# Current–length product for a saturated resistance rise in a Cu/Ru line

**Premises and conventions**

- A straight Cu core of length $L$ and uniform cross-section lies in a conducting Ru liner. No core atom leaves through the liner or the ends.
- $x$ runs from the cathode end ($x=0$, where electrons enter) to the anode end ($x=L$).
- Stress $\sigma$ is hydrostatic, and tension is positive. Before current flows, $\sigma=0$ everywhere.
- A void has nucleated at the cathode end. It fills the full core section over a length $\ell$; the liner around it stays intact.
- The total current $I$ is constant. $j$ is the current density in the core away from the void, and $e>0$ is the elementary charge.
- $r_m$ and $r_l$ are the resistances per length of core and liner. They, $j$ and the atomic volume $\Omega$ in the driving force keep their unstrained values.
- Current passes between core and liner at the void edge without added resistance.

## Problem 1. Stress caused by added atoms

A core element holds $N_0$ atoms at zero stress. Its cavity grows by the relative volume $p/M$ under pressure $p=-\sigma$, where $M$ is the confinement modulus. Find $N(\sigma)$ to first order, and the bulk modulus $K$ of a cubic crystal.

**Solution.** The lattice shrinks by $p/K$ and the cavity grows by $p/M$. The atoms fill the cavity:

$$N\left(1-\frac pK\right)=N_0\left(1+\frac pM\right).$$

To first order in $p$,

$$\frac{N}{N_0}=1-\frac{\sigma}{B},\qquad \frac1B=\frac1K+\frac1M .$$

For $K$, apply a dilation $\theta$, so each normal strain is $\theta/3$. Each normal stress is then $(C_{11}+2C_{12})\theta/3$, hence

$$K=\frac{C_{11}+2C_{12}}{3}.$$

A uniform dilation gives the same hydrostatic stress in every grain orientation, so this $K$ also holds for a polycrystalline core.

## Problem 2. Stationary stress

The electron wind pushes each core atom toward the anode with force $|Z^*|e\rho_m j$, where $\rho_m$ is the core resistivity. The chemical potential is $\mu=\mu_0-\Omega\sigma$. Find the stationary stress between void and anode.

**Solution.** With atomic density $C$ and diffusivity $D$, the flux is

$$J=\frac{CD}{k_BT}\left(|Z^*|e\rho_m j+\Omega\frac{d\sigma}{dx}\right).$$

In the stationary state $J$ is uniform. It vanishes at the blocked anode, so it vanishes everywhere:

$$\frac{d\sigma}{dx}=-g,\qquad g=\frac{|Z^*|e\rho_m j}{\Omega}.$$

Neglect surface tension and gas pressure in the void. Then $\sigma(\ell)=0$, and

$$\sigma(x)=-g\,(x-\ell),\qquad \ell\le x\le L .$$

The core is in compression, largest at the anode. $D$ has cancelled from the profile.

## Problem 3. Saturated void length

Use conservation of atoms to find $v=\ell/L$.

**Solution.** At the start the atoms fill length $L$ at zero stress. At saturation they fill $L-\ell$ at the raised density of Problem 1:

$$L=\int_\ell^L\left[1+\frac{g(x-\ell)}{B}\right]dx=(L-\ell)+\frac{g(L-\ell)^2}{2B}.$$

Divide by $L$ and define

$$\beta=\frac{gL}{B}=\frac{|Z^*|e\rho_m\,jL}{\Omega B}.$$

Then

$$v=\frac{\beta}{2}(1-v)^2 .$$

Since $0\le v<1$, this gives $v\le\beta/2$. Also $(1-v)^2\ge1-2v\ge1-\beta$. Together:

$$\frac{\beta}{2}(1-\beta)\le v\le\frac{\beta}{2}.$$

So for $\beta\ll1$

$$\frac{\ell}{L}\simeq\frac{|Z^*|e\rho_m\,jL}{2\Omega B},$$

and the relative excess of $\beta/2$ over $v$ is set by $\beta$ itself. The void length $\ell$ grows as $jL^2$; its fraction of the line grows as $jL$.

## Problem 4. Resistance with a liner shunt

Find $\Delta R/R_0$ for a void of length $\ell$.

**Solution.** Core and liner conduct in parallel where the core is present:

$$r_0=\frac{r_mr_l}{r_m+r_l},\qquad R_0=r_0L .$$

Over the void the liner carries all the current, so $r_0$ is replaced by $r_l$:

$$\frac{\Delta R}{R_0}=\frac{\ell}{L}\left(\frac{r_l}{r_0}-1\right)=\frac{\ell}{L}\,\frac{r_l}{r_m}.$$

The $-1$ cancels against the liner's share of the initial conductance. The factor is therefore $r_l/r_m$, with $r_m$ for the core alone.

## Problem 5. The limiting product

(a) The relative rise may not exceed $f$. Find the largest $jL$.
(b) What changes if the line starts under uniform tension $\sigma_0>0$?

**Solution.** (a) Problems 3 and 4 give, to first order in $\beta$,

$$\boxed{\frac{\Delta R_{\rm sat}}{R_0}=\frac{r_l}{r_m}\,\frac{|Z^*|e\rho_m\,jL}{2\Omega B}}$$

and hence

$$\boxed{(jL)_{\max}=\frac{2\Omega B f}{|Z^*|e\rho_m}\,\frac{r_m}{r_l}}$$

Because $v\le\beta/2$, a line at this product stays at or below $f$.

Without the first-order step, set $v_f=f\,r_m/r_l<1$. Then $\beta=2v_f/(1-v_f)^2$, which multiplies the product by $(1-v_f)^{-2}$. The limit is still a limit on $jL$.

(b) The initial atom count falls to that of a length $L(1-\sigma_0/B)$. The balance becomes

$$v=\frac{\sigma_0}{B}+\frac{\beta}{2}(1-v)^2\le\frac{\sigma_0}{B}+\frac{\beta}{2}.$$

The rise therefore stays within $f$ if

$$jL\le\frac{2\Omega B}{|Z^*|e\rho_m}\left(f\,\frac{r_m}{r_l}-\frac{\sigma_0}{B}\right).$$

At $\sigma_0=Bf\,r_m/r_l$ the initial tension alone uses up the whole allowance.

## Problem 6. A Cu/Ru line

A model line has a core 20 nm wide and 40 nm high. Ru of thickness 2 nm covers its bottom and both sidewalls. The length is 50 µm and the failure limit is $f=$ 10 %.

Assumed parameters:

| Quantity | Assumed value |
|---|---|
| core resistivity $\rho_m$ | 5 × 10⁻⁸ Ω m |
| liner resistivity $\rho_l$ | 2 × 10⁻⁷ Ω m |
| effective charge number $\lvert Z^*\rvert$ | 1 |
| atomic volume $\Omega$ | 0.012 nm³ |
| confinement modulus $M$ | 30 GPa |

For Cu take the room-temperature values $C_{11}=$ 168.3 GPa and $C_{12}=$ 121.2 GPa (compiled by Blaschke).

(a) Find $(jL)_{\max}$ and the allowed core current density and total current.
(b) Does the line pass at $j=$ 2 × 10⁶ A/cm²?
(c) Repeat (a) for a liner of 1 nm with the same assumed resistivity.

**Solution.** (a) *Modulus.* $K=$ 137 GPa, and with the confinement $B=$ 24.6 GPa.

*Shunt.* For core width $w$, core height $h$ and liner thickness $t$, the liner section is

$$A_l=(w+2t)(h+t)-wh=t\,(w+2h+2t).$$

This is 208 nm², against a core section $A_m=wh$ of 800 nm². Hence

$$\frac{r_l}{r_m}=\frac{\rho_l}{\rho_m}\frac{A_m}{A_l},$$

which equals 15.4.

*Product.* The boxed limit gives $(jL)_{\max}=$ 4790 A/cm. At the given length the core may carry $j=$ 9.58 × 10⁵ A/cm². The liner carries current too, so the total is

$$I=jA_m\left(1+\frac{r_m}{r_l}\right),$$

or 8.17 µA.

*Check.* Here $\beta=$ 0.0130. Solving $v=\tfrac{\beta}{2}(1-v)^2$ at this current gives a rise of 9.87 %, below the limit. The void is 321 nm long, which exceeds the core height. The compression at the anode is $g(L-\ell)=$ 318 MPa.

*Initial stress.* By Problem 5(b), an initial tension of 160 MPa would leave no allowance for current.

(b) The product is $jL=$ 10000 A/cm, above the limit. The void equation gives a saturated rise of 20.3 %, so the line fails. At this current density the boxed limit allows a length of 24.0 µm.

(c) The core is unchanged; $r_l$ alone changes.

| Liner thickness (nm) | $r_l/r_m$ | $(jL)_{\max}$ (A/cm) | allowed $j$ at the given $L$ (A/cm²) |
|---|---|---|---|
| 2 | 15.4 | 4790 | 9.58 × 10⁵ |
| 1 | 31.4 | 2350 | 4.70 × 10⁵ |

The void fraction at a given $jL$ is the same in both lines. The thinner liner turns it into a larger resistance rise, so the allowed product falls in proportion to $r_m/r_l$. These limits belong to the model line with its assumed parameters.

The saturated resistance rise $\Delta R_{\rm sat}/R_0$, from the full void equation, is plotted against $jL$ for liners of 2 nm and 1 nm, with the core section and the material parameters held fixed. The curve for the thinner liner is steeper and reaches the failure limit of 10 % at a smaller product. Each curve meets that limit close to the $(jL)_{\max}$ of the boxed formula, marked by a vertical line.

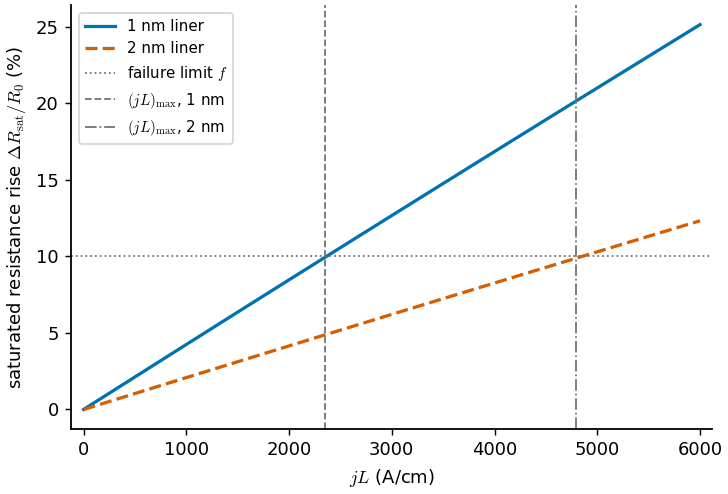

